# Threading density and misfit segment length: limits and scaling

## Premises and the count

I take a (001) film on a (001) substrate, with misfit segments along the two in-plane ⟨110⟩ directions. The symbols are:

- $a_s$: the substrate lattice parameter; $a_\parallel$: the film's in-plane lattice parameter.
- $\delta=(a_\parallel-a_s)/a_s$: the plastic strain relieved in each direction, positive for a film larger than its substrate.
- $b_{\rm eff}$: the Burgers vector component that lies in the interface and is perpendicular to the line.
- $L$: the number mean of the segment length, that is, total misfit length divided by number of segments.
- $\rho$: the number of threading arms per film area.

At first every segment ends in two arms that reach the surface, no arms annihilate, and all segments relieve strain of the same sign.

One array relieves the strain along its normal. With line spacing $p$ that strain is $b_{\rm eff}/p$, so the misfit length per area in one array is

$$\lambda=\frac1p=\frac{\delta}{b_{\rm eff}} .$$

This length is made of $\lambda/L$ segments per area. Two arrays and two arms per segment give

$$\rho_0=2\cdot2\cdot\frac{\lambda}{L}=\frac{4\delta}{b_{\rm eff}L}.$$

If the two directions are relieved by different amounts, the same count gives $2(\delta_x+\delta_y)/(b_{\rm eff}L)$.

## Dimensional analysis

The film thickness $h$ and the wafer diameter $D$ can also enter. With length as the one dimension,

$$\rho\, b_{\rm eff}L=\Phi\!\left(\delta,\frac{b_{\rm eff}}{L},\frac hL,\frac LD\right).$$

The count gives $\Phi=4\delta$ when $h/L\to0$ and $L/D\to0$, with no dependence on $b_{\rm eff}/L$. The exponents of $\delta$, $b_{\rm eff}$ and $L$ are then $1$, $-1$ and $-1$. The thread spacing $d=\rho_0^{-1/2}=\tfrac12\sqrt{pL}$ grows as the root of $L$, so doubling $d$ at fixed $p$ takes a fourfold $L$.

## Strain: small and large $\delta$

I need a convention that stays valid at finite strain. Let $b_{\rm eff}=\kappa a_\parallel$. For the Burgers vector $\tfrac{a}{2}[101]$ and a line along $[110]$, projection on $[1\bar10]/\sqrt2$ gives $\kappa=1/(2\sqrt2)$. Over one spacing $p$ the substrate and film cell counts differ by $\kappa$:

$$\frac{p}{a_s}-\frac{p}{a_\parallel}=\kappa
\quad\Rightarrow\quad
\lambda=\frac{\delta}{\kappa a_\parallel}=\frac{1}{\kappa a_s}\,\frac{\delta}{1+\delta}.$$

So a strain referred to the substrate goes with a Burgers vector measured in the film. At fixed $L$:

- Small $\delta$: $\lambda=(\delta-\delta^2+\dots)/(\kappa a_s)$. The leading relative correction to a count with the substrate's Burgers vector is $-\delta$.
- Large $\delta$: $\lambda\to(1-1/\delta)/(\kappa a_s)$, a formal saturation of the cell count. The crossover is at $\delta=1$.

There is also a discreteness limit at the small end. The diameter perpendicular to the lines of one array crosses $D\delta/b_{\rm eff}$ of them on average, and this number falls to one near $\delta=\kappa a_s/D$. Below that strain, this diameter crosses fewer than one line on average.

## Burgers vector: small and large $b_{\rm eff}$

For a mixed population, $b_{\rm eff}$ becomes the mean signed component $\bar b$, weighted by line length. I keep the same mean $L$ for each type.

**Larger $\bar b$.** Let a fraction $x$ of the length have its full Burgers vector $\tfrac a2[1\bar10]$ in the interface and perpendicular to the line. Its component is $2\kappa a_\parallel$, so $\bar b=(1+x)b_{\rm eff}$ and $\rho=\rho_0/(1+x)$. The correction starts as $-x$, and the density is halved at $x=1$.

**Smaller $\bar b$.** Let a fraction $w<\tfrac12$ of the length have the opposite sign. Then $\bar b=(1-2w)b_{\rm eff}$ and $\rho=\rho_0/(1-2w)$. The correction starts as $+2w$, the density has doubled at $w=\tfrac14$, and it diverges as $w\to\tfrac12$, because the lines then cancel each other's relief.

## Short segments: the arms relieve strain too

Arms that lean outward widen the slipped strip above the interface. I let the two arms run along $[101]$ and $[0\bar11]$, which lie in the glide plane of the $[110]$ line. Each moves outward by $s=1/\sqrt2$ per unit height. At height $z$ the slipped length is $L+2sz$, and its mean over the film is

$$\frac1h\int_0^h(L+2sz)\,dz=L+sh .$$

From here on $\delta$ is the mean over the thickness, and I drop products of strains. Then, on an unbounded film,

$$\rho=\frac{4\delta}{b_{\rm eff}(L+sh)} .$$

- $L\gg sh$: $\rho=\rho_0(1-sh/L+\dots)$.
- $L\ll sh$: $\rho=\dfrac{4\delta}{b_{\rm eff}sh}\left(1-\dfrac{L}{sh}+\dots\right)$. The divergence of $\rho_0$ at small $L$ is replaced by a cap that scales as $1/h$.

The crossover is $L=sh$, where $\rho=\rho_0/2$. Read as a statement about thickness, thin films follow $\rho_0$ and films with $h\gg L/s$ follow the cap.

## Long segments: the wafer edge takes the ends

A segment that runs out at the rim has no arm there. I take a circular wafer with the film and its misfit lines uniform up to the rim, and $L$ now means the mean length of the segments as they lie on the wafer.

A rim element $d\ell$ whose normal makes an angle $\theta$ with the lines presents the width $|\cos\theta|\,d\ell$ to them. Since $\oint|\cos\theta|\,d\ell=2D$, one array has $2D\lambda$ ends on the rim. Divided by the area $\pi D^2/4$ this is $2\lambda/C$, with

$$C=\frac{\pi D}{4},$$

which is also the mean chord of the disk. One array has $2\lambda/L$ ends per area in all. Subtracting the rim ends and adding both arrays, for $h\to0$,

$$\rho=\frac{4\delta}{b_{\rm eff}}\left(\frac1L-\frac1C\right).$$

- $L\ll C$: $\rho=\rho_0(1-L/C)$.
- $L\to C$: $\rho\simeq\dfrac{4\delta}{b_{\rm eff}}\,\dfrac{C-L}{C^2}$, which vanishes when every line runs from rim to rim.

The share of ends on the rim is $L/C$, so the crossover is $L=C/2$. At fixed $L$, the smallest diameter that can hold such segments is $D=4L/\pi$.

The same result follows from a disk cut out of a larger uniform film with mean length $\Lambda$. The cut leaves $\rho$ as it was and shortens the pieces to

$$\frac1L=\frac1\Lambda+\frac1C .$$

## Both ends together

I now keep the arms and the rim, counting the slipped triangle of each arm as whole even near the rim. The thickness-mean strain obeys $\lambda+sh\rho/4=\delta/b_{\rm eff}$, and the rim count gives $\rho=4\lambda/\Lambda$. Eliminating $\lambda$,

$$\rho=\frac{4\delta}{b_{\rm eff}(\Lambda+sh)},\qquad \Lambda=\frac{LC}{C-L}.$$

To first order in both small ratios,

$$\frac{\rho}{\rho_0}=1-\frac LC-\frac{sh}{L}.$$

The sum of the two corrections is smallest at $L_*=\sqrt{C\,sh}$, where it equals $2\sqrt{sh/C}$. This geometric mean of $sh$ and $C$ is where $\rho_0$ serves best.

## Spread of lengths

If I pick points at random along the misfit lines and average the lengths of the segments they hit, I get $L_w=\langle\ell^2\rangle/\langle\ell\rangle=L(1+v^2)$, where $v$ is the standard deviation divided by the mean. In terms of this average,

$$\rho_0=\frac{4\delta(1+v^2)}{b_{\rm eff}L_w}.$$

For a narrow distribution the correction is $v^2$. For an exponential one $v=1$, and using $L_w$ in place of $L$ would halve the density.

## Numbers: fully relaxed Ge on a 300 mm Si wafer

For the lattice geometry I use a model of this pair, with an assumed $a_s=$ 0.54 nm and an assumed misfit $f=$ 0.04 at 293 K, referred to the substrate. Full relaxation means $\delta=f$. The film thickness is 1000 nm. The densities and lengths below are the model's.

This gives $b_{\rm eff}=$ 0.199 nm and a line spacing $p=$ 4.96 nm. The diameter perpendicular to the lines of an array crosses 6.04 × 10⁷ of them.

| Crossover | Condition | Value | $\rho$ there (cm⁻²) |
|---|---|---|---|
| arms / segments | $L=sh$ | 707 nm | 5.70 × 10¹⁰ |
| best range of $\rho_0$ | $L=L_*$ | 0.408 mm | 1.97 × 10⁸ |
| segments / rim | $L=C/2$ | 118 mm | 3.42 × 10⁵ |

At $L_*$ the two corrections add up to 0.346 %. The cap for $L\to0$ is 1.14 × 10¹¹ cm⁻².

Over what range of segment lengths can $\rho_0$ stand in for the full count? The plot shows $\rho/\rho_0$ with both arms and rim included, against $L$ on the wafer, for $h=$ 1000 nm and $D=$ 300 mm; $\delta$ and $b_{\rm eff}$ cancel in this ratio. It stays close to one on a broad plateau around $L_*$ and drops to about one half at $L=sh$ on the short side and at $L=C/2$ on the long side.

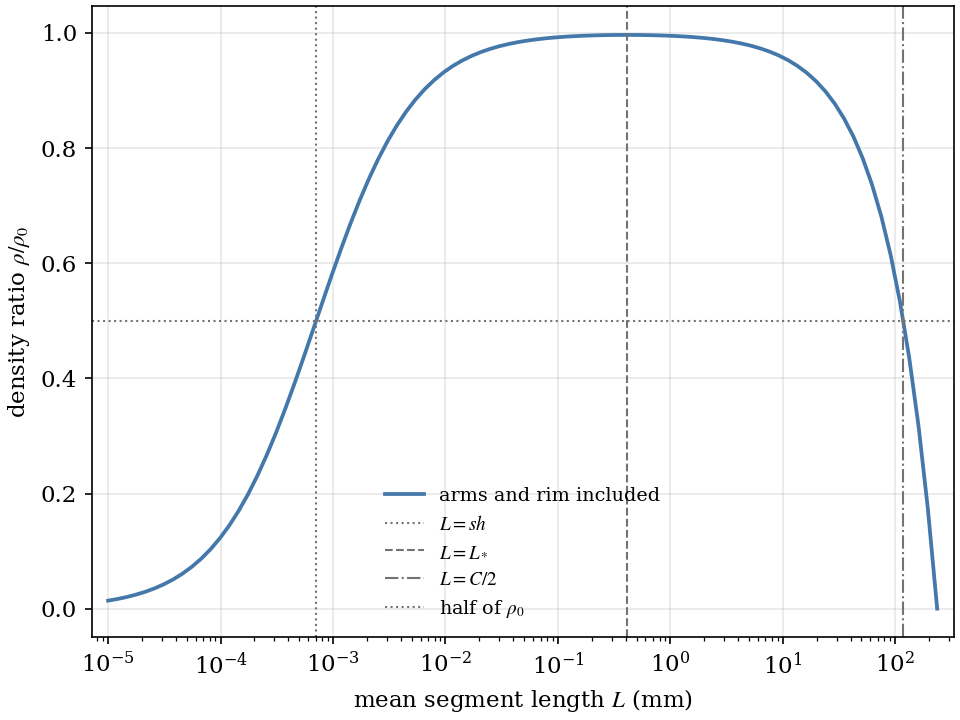

Next I turn the relation round and ask which mean length a target density requires. The second column is $4\delta/(b_{\rm eff}\rho)$; the third adds the rim through $1/L=1/\Lambda+1/C$, with $h\to0$.

| Target $\rho$ (cm⁻²) | $L$, unbounded film (mm) | $L$, on the wafer (mm) | Share of ends on the rim |
|---|---|---|---|
| 10⁸ | 0.806 | 0.803 | 0.00341 |
| 10⁷ | 8.06 | 7.79 | 0.0331 |
| 10⁶ | 80.6 | 60.0 | 0.255 |
| 10⁵ | 806 | 182 | 0.774 |

For the shortest length in the table, $sh/L$ is 8.81 × 10⁻⁴. In the last row the unbounded formula asks for segments longer than the wafer is wide. The rim count replaces this by a length below the mean chord $C=$ 236 mm. Between the last two rows the density drops tenfold while the length on the wafer grows by a factor of 3.04.

## Thermal correction to $\delta$

The film may be fully relaxed at the growth temperature and keep its lines on cooling. The compiled linear expansions at 293 K are 5.7 ppm/K for Ge and 2.6 ppm/K for Si (Kaye and Laby Online, NPL). I hold both constant up to a growth temperature of 893 K and let the substrate set the lateral size. The number of lines per substrate cell is fixed, so $a_\parallel/a_s$ keeps its value from growth:

$$\delta_g=(1+f)\,\frac{1+\alpha_{\rm Ge}\Delta T}{1+\alpha_{\rm Si}\Delta T}-1
\simeq f+(1+f)(\alpha_{\rm Ge}-\alpha_{\rm Si})\Delta T .$$

Here $\Delta T$ is the growth temperature minus 293 K. The model gives $\delta_g=$ 0.0419, and at 293 K the film holds a tensile strain of 0.00186. At the same $L$, the factor $\delta/(1+\delta)$ raises the threading density by 4.63 % over the case $\delta=f$.